# Effective number of independent regions on a wafer or die

A field with isotropic correlation $e^{-r/\ell}$, averaged over a region of area $A$, has the variance $2\pi\ell^2\sigma^2/A$ to leading order in $\ell$ over the region's size. The average then fixes the process mean as well as $A/(2\pi\ell^2)$ independent readings would. This page derives that number and its edge correction, and proves that no number of sites and no choice of weights can raise it beyond an edge correction.

## Premises and notation

Let $Z(\mathbf x)$ be the threshold voltage at position $\mathbf x$.

1. The mean $\mathrm E\,Z(\mathbf x)=\mu$ is the same at every position. It is the unknown process mean.
2. The covariance is $\mathrm{Cov}[Z(\mathbf x),Z(\mathbf y)]=\sigma^2\rho(|\mathbf x-\mathbf y|)$ with $\rho(r)=e^{-r/\ell}$. The correlation length $\ell$ is therefore the distance at which the correlation has dropped to $1/e$.
3. The region $D$ is bounded and convex, with area $A$ and diameter $d$ (the largest distance between two of its points). A die is a square of side $L$, a wafer a disc of radius $R$.
4. Readings carry no measurement error, unless the text adds one.

Means and variances refer to the ensemble of regions made by the same process. The area average over one region is

$$\bar Z=\frac1A\int_D Z(\mathbf x)\,d^2x,\qquad \mathrm E\,\bar Z=\mu .$$

For any estimator $M$ of $\mu$ that is unbiased, define its **effective number** as

$$N=\frac{\sigma^2}{\mathrm{Var}\,M}.$$

The mean of $N$ independent readings, each of variance $\sigma^2$, has variance $\sigma^2/N$. The definition thus states how many independent readings would be as precise as $M$.

## Step 1: reduce the variance to one integral

Write $V=\mathrm{Var}\,\bar Z$. Squaring the integral and taking the expectation inside, which the bounded covariance permits, gives

$$V=\frac{\sigma^2}{A^2}\int_D\!\int_D\rho(|\mathbf x-\mathbf y|)\,d^2x\,d^2y .$$

The integrand depends on the separation $\mathbf h=\mathbf x-\mathbf y$. For a fixed $\mathbf h$, the points $\mathbf x$ that contribute are those for which both $\mathbf x$ and $\mathbf x-\mathbf h$ lie in $D$. They fill the overlap of $D$ with its copy shifted by $\mathbf h$. Call the area of this overlap $K(\mathbf h)$. Then

$$V=\frac{\sigma^2}{A^2}\int K(\mathbf h)\,e^{-|\mathbf h|/\ell}\,d^2h, \tag{1}$$

where the integral runs over the whole plane.

## Step 2: leading term for any convex region

An overlap cannot exceed the region, so $K(\mathbf h)\le A$.

For a lower bound, cut $D$ into chords parallel to $\mathbf h$ and let $r=|\mathbf h|$. Because $D$ is convex, each line parallel to $\mathbf h$ meets it in a single chord of some length $c$. After a shift by $r$ along itself, the chord overlaps its original position over a length $\max(c-r,0)\ge c-r$. Integrating over the direction perpendicular to $\mathbf h$, in which $D$ extends over at most $d$, yields

$$A-rd\le K(\mathbf h)\le A .$$

Two radial integrals are needed:

$$\int_0^\infty 2\pi r\,e^{-r/\ell}dr=2\pi\ell^2,\qquad \int_0^\infty 2\pi r^2e^{-r/\ell}dr=4\pi\ell^3 .$$

Inserting the bounds on $K$ into (1) gives

$$V=\frac{2\pi\ell^2\sigma^2}{A}\,(1-\varepsilon),\qquad 0\le\varepsilon\le\frac{2\ell d}{A}. \tag{2}$$

For a fixed shape, $d/A$ scales as one over the size. Hence $\varepsilon\to0$ when $\ell$ becomes small against the size, and the effective number of the area average tends to

$$N_0=\frac{A}{2\pi\ell^2}. \tag{3}$$

The area $2\pi\ell^2$ is the integral of the correlation function over the plane. It plays the part of the area of one independent region, although the field has no boundaries between such regions.

## Step 3: edge correction for a square die

For a square of side $L$ the overlap is a rectangle:

$$K(\mathbf h)=(L-|h_x|)(L-|h_y|)\quad\text{for }|h_x|,|h_y|\le L,$$

and zero otherwise. First extend the product formula to the whole plane. In polar coordinates, the four quadrants contribute equally to the angular integral:

$$4\int_0^{\pi/2}(L-r\cos\theta)(L-r\sin\theta)\,d\theta=2\pi L^2-8Lr+2r^2 .$$

Multiplying by $r\,e^{-r/\ell}$ and integrating over $r$, with $\int_0^\infty r^{n}e^{-r/\ell}dr=n!\,\ell^{n+1}$, produces

$$2\pi L^2\ell^2-16L\ell^3+12\ell^4 .$$

Division by $A^2=L^4$ gives

$$\frac{V}{\sigma^2}=\frac{2\pi\ell^2}{L^2}\left[1-\frac{8\ell}{\pi L}+\frac{6\ell^2}{\pi L^2}\right]+E. \tag{4}$$

The remainder $E$ removes what the extension added outside the square $|h_x|,|h_y|\le L$. Every point there has $r>L$. Both $L$ and $|h_x|$ then lie between 0 and $r$, so $|L-|h_x||\le r$, and the same holds for $h_y$. With $a=L/\ell$ this gives

$$|E|\le\frac1{L^4}\int_L^\infty2\pi r^3e^{-r/\ell}dr=\frac{2\pi e^{-a}}{a^4}\left(a^3+3a^2+6a+6\right). \tag{5}$$

The remainder thus falls exponentially with $L/\ell$, whereas the edge terms in (4) fall as powers. The first edge term is negative: a point near the edge has fewer correlated neighbours inside the die, which lowers the variance of the average.

## Step 4: what dense measurement achieves

Divide $D$ into cells, put one site $\mathbf x_i$ in each, and weight its reading by the cell's share $w_i$ of the area. Let $M=\sum_iw_iZ(\mathbf x_i)$, and let $\delta$ be the largest distance from a site to a point of its own cell. The difference $M-\bar Z$ is a weighted average of differences $Z(\mathbf x_i)-Z(\mathbf x)$ with $|\mathbf x_i-\mathbf x|\le\delta$. Each of these has mean zero and variance $2\sigma^2(1-e^{-|\mathbf x_i-\mathbf x|/\ell})$. The standard deviation of an average is at most the largest standard deviation of its terms, so

$$\sqrt{\mathrm{Var}(M-\bar Z)}\le\sigma\sqrt{2\left(1-e^{-\delta/\ell}\right)} . \tag{6}$$

As the sites become denser, $\delta\to0$ and $M\to\bar Z$ in mean square. Two conclusions follow, and they must be kept apart:

- The average of **this** region becomes known to any desired precision.
- The variance of $M$ about the **process mean** $\mu$ tends to $V$, which is positive. More sites in the same region do not take it to zero.

A second sampling plan shows the approach to the limit in closed form. Draw $n$ sites independently and uniformly over $D$, without regard to the field, and take their plain mean $M_n$. For a given field, the expectation of $M_n$ over the site positions is $\bar Z$. A single randomly placed reading has total variance $\sigma^2$, of which $V$ comes from $\bar Z$. The remaining $\sigma^2-V$ is the average variance of $Z$ within the region. The law of total variance then gives

$$\mathrm{Var}\,M_n=V+\frac{\sigma^2-V}{n}.$$

With $N_A=\sigma^2/V$, the effective number of the $n$ sites is

$$N_n=\frac{nN_A}{n+N_A-1}. \tag{7}$$

It equals 1 for $n=1$ and tends to $N_A$ for $n\to\infty$. At $n=N_A$ it is $N_A^2/(2N_A-1)$, which is close to half the ceiling when $N_A$ is large.

## Step 5: no choice of weights escapes the limit

Equal weights need not be optimal, since sites near the edge have fewer neighbours and could deserve more weight. The following bound covers every linear unbiased estimator

$$M=\sum_iw_iZ(\mathbf x_i),\qquad \sum_iw_i=1,\quad \mathbf x_i\in D,$$

with any finite number of sites and with weights of either sign.

**Spectrum.** The Fourier transform of the correlation function is

$$S(\mathbf k)=\int e^{-|\mathbf h|/\ell}e^{-i\mathbf k\cdot\mathbf h}d^2h=2\pi\int_0^\infty r\,e^{-r/\ell}J_0(kr)\,dr .$$

The Laplace transform $\int_0^\infty e^{-pr}J_0(kr)\,dr=(p^2+k^2)^{-1/2}$, differentiated once with respect to $p$ and taken at $p=1/\ell$, gives

$$S(\mathbf k)=\frac{2\pi\ell^2}{(1+k^2\ell^2)^{3/2}}. \tag{8}$$

This is positive for all $\mathbf k$ and integrable over the plane. With $W(\mathbf k)=\sum_iw_ie^{i\mathbf k\cdot\mathbf x_i}$, Fourier inversion of $\rho$ turns the variance into

$$\mathrm{Var}\,M=\sigma^2\sum_{i,j}w_iw_j\,\rho(|\mathbf x_i-\mathbf x_j|)=\frac{\sigma^2}{4\pi^2}\int S\,|W|^2d^2k .$$

**Test function.** Choose a function $f$ that equals 1 on $D$ and decays outside, with Fourier transform $F$. Because the weights sum to one,

$$1=\sum_iw_if(\mathbf x_i)=\frac1{4\pi^2}\int F\,W\,d^2k .$$

Write the integrand as $(F/\sqrt S)(\sqrt S\,W)$ and apply the Cauchy–Schwarz inequality:

$$1\le\frac{\mathrm{Var}\,M}{\sigma^2}\,Q,\qquad Q=\frac1{4\pi^2}\int\frac{|F|^2}{S}\,d^2k .$$

Therefore $N=\sigma^2/\mathrm{Var}\,M\le Q$. Any admissible $f$ with finite $Q$ supplies a ceiling. A finite $Q$ also makes $F$ integrable, by Cauchy–Schwarz and the integrability of $S$, so the inversion above is justified.

**Square die.** Take $f(x,y)=g(x)g(y)$, where $g=1$ on the side $[0,L]$ and

$$g=(1+u)e^{-u}$$

at a distance $u\ell$ beyond either end. Since $dg/du=-u\,e^{-u}$ vanishes at $u=0$, both $g$ and its slope are continuous. The spectrum obeys

$$(1+k^2\ell^2)^{3/2}\le(1+k_x^2\ell^2)^2(1+k_y^2\ell^2)^2,$$

because $1+k^2\ell^2\le(1+k_x^2\ell^2)(1+k_y^2\ell^2)$ and both factors are at least 1. The bound on $Q$ then factorises. By Parseval's theorem, with $(1+q^2\ell^2)$ acting as $1-\ell^2d^2/dx^2$,

$$Q\le\frac1{2\pi\ell^2}\left[\int_{-\infty}^{\infty}(g-\ell^2g'')^2dx\right]^2 .$$

On the side itself the integrand is 1 and contributes $L$. Beyond each end, $\ell^2g''=(u-1)e^{-u}$, so $g-\ell^2g''=2e^{-u}$. Each end contributes $\ell\int_0^\infty4e^{-2u}du=2\ell$. The bracket is $L+4\ell$, and

$$N\le N_{\max}=\frac{(L+4\ell)^2}{2\pi\ell^2}. \tag{9}$$

**Round wafer.** Let $f=1$ for radius up to $R$ and $f=(1+u)e^{-u}$ at radius $R+u\ell$. Here $(1+k^2\ell^2)^{3/2}\le(1+k^2\ell^2)^2$ suffices, and Parseval's theorem gives $Q\le(2\pi\ell^2)^{-1}\int(f-\ell^2\nabla^2f)^2d^2x$. Outside the disc, the radial Laplacian leads to

$$f-\ell^2\nabla^2f=e^{-u}\left(2+\frac{\ell u}{R+\ell u}\right).$$

Squaring this, multiplying by the ring area $2\pi(R+\ell u)\,\ell\,du$, and replacing $\ell^2u^2/(R+\ell u)$ by the larger $\ell^2u^2/R$ bounds the outside contribution by

$$2\pi\ell\int_0^\infty\left(4R+8\ell u+\frac{\ell^2u^2}{R}\right)e^{-2u}du=4\pi R\ell+4\pi\ell^2+\frac{\pi\ell^3}{2R}.$$

Adding the inside contribution $\pi R^2$ gives

$$N\le\frac{1}{2\pi\ell^2}\left[\pi(R+2\ell)^2+\frac{\pi\ell^3}{2R}\right]. \tag{10}$$

## Result

Let $N_*$ be the least upper bound of the effective number over all finite sets of sites in the region and all weights that sum to one. Step 4 shows that dense sites come arbitrarily close to $N_A=\sigma^2/V$, so $N_*\ge N_A$. Equation (2) gives $N_A\ge N_0$. For the square die these inequalities join with (9) into

$$\boxed{\;\frac{L^2}{2\pi\ell^2}\;\le\;N_A\;\le\;N_*\;\le\;\frac{(L+4\ell)^2}{2\pi\ell^2}\;}$$

For the wafer, (10) takes the place of the right-hand side. In both cases the ratio of the outer bounds tends to 1 as $\ell$ over the size tends to 0. In this limit the region holds $A/(2\pi\ell^2)$ effective independent regions, however densely it is measured and however the readings are weighted.

Independent measurement errors of variance $\tau^2$ add $\tau^2\sum_iw_i^2\ge0$ to the variance of $M$. They can lower the effective number but cannot lift it above the ceiling.

## Numerical illustration: threshold voltage on a square die

Consider a model die of side $L=$ 10 mm with a threshold-voltage correlation length $\ell=$ 0.3 mm. The standard deviation of the threshold voltage at a point is assumed to be $\sigma=$ 10 mV.

**Leading term.** One effective region has the area $2\pi\ell^2=$ 0.565 mm². Equation (3) gives

$$N_0=\frac{L^2}{2\pi\ell^2}=176.8.$$

**Edge correction.** The bracket in (4) equals 0.9253, so the true area average has $N_A=$ 191.1. By (5), the omitted remainder in $V/\sigma^2$ is at most 6.9 × 10⁻¹⁶.

**Ceiling.** Equation (9) gives $N_{\max}=$ 221.8. The least upper bound $N_*$ of the effective number, over all finite sets of sites on this die and all weights that sum to one, therefore lies between 191.1 and 221.8.

**Finite grids.** Place sites at the centres of $m\times m$ equal cells and weight them equally. The number of ordered site pairs with offset $(p,q)$ in grid steps is $(m-|p|)(m-|q|)$, so

$$N_m=m^4\Bigg/\sum_{p,q=-(m-1)}^{m-1}(m-|p|)(m-|q|)\,e^{-(L/m\ell)\sqrt{p^2+q^2}} .$$

| Grid | Sites | Spacing (mm) | Effective number $N_m$ |
|---|---|---|---|
| 5 × 5 | 25 | 2.00 | 24.9 |
| 10 × 10 | 100 | 1.00 | 85.8 |
| 20 × 20 | 400 | 0.50 | 161.7 |
| 40 × 40 | 1600 | 0.25 | 186.5 |

**Consequence for the process mean.** If the readings of the finest grid were treated as independent, the standard error of $\mu$ would come out as $\sigma/40=$ 0.250 mV. With the correlation included it is $\sigma/\sqrt{N_{40}}=$ 0.732 mV. An unlimited number of equally weighted sites, spread evenly over the die, would bring it to $\sigma/\sqrt{N_A}=$ 0.723 mV, and no weighting could bring it below $\sigma/\sqrt{N_{\max}}=$ 0.671 mV.

Averaging over $q$ dies whose fields are independent and share the same $\mu$ divides each of these variances by $q$. In this model, further precision on the process mean thus comes from further dies.

Regular grids give a higher effective number than the same number of randomly placed sites at all four grid sizes of the table, as the plot shows for a single die with $L=$ 10 mm and $\ell=$ 0.3 mm. With more sites, both sampling plans level off towards the area average $N_A=$ 191.1, which lies below the ceiling $N_{\max}=$ 221.8 for any choice of weights.

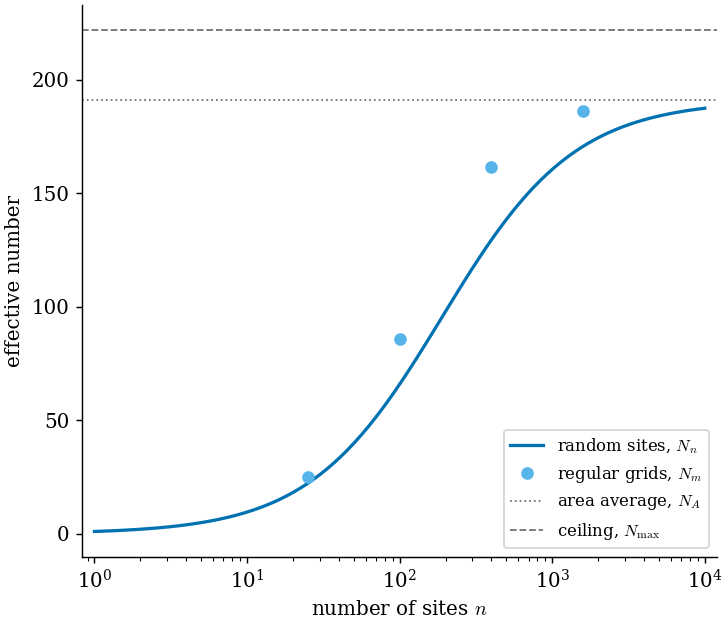

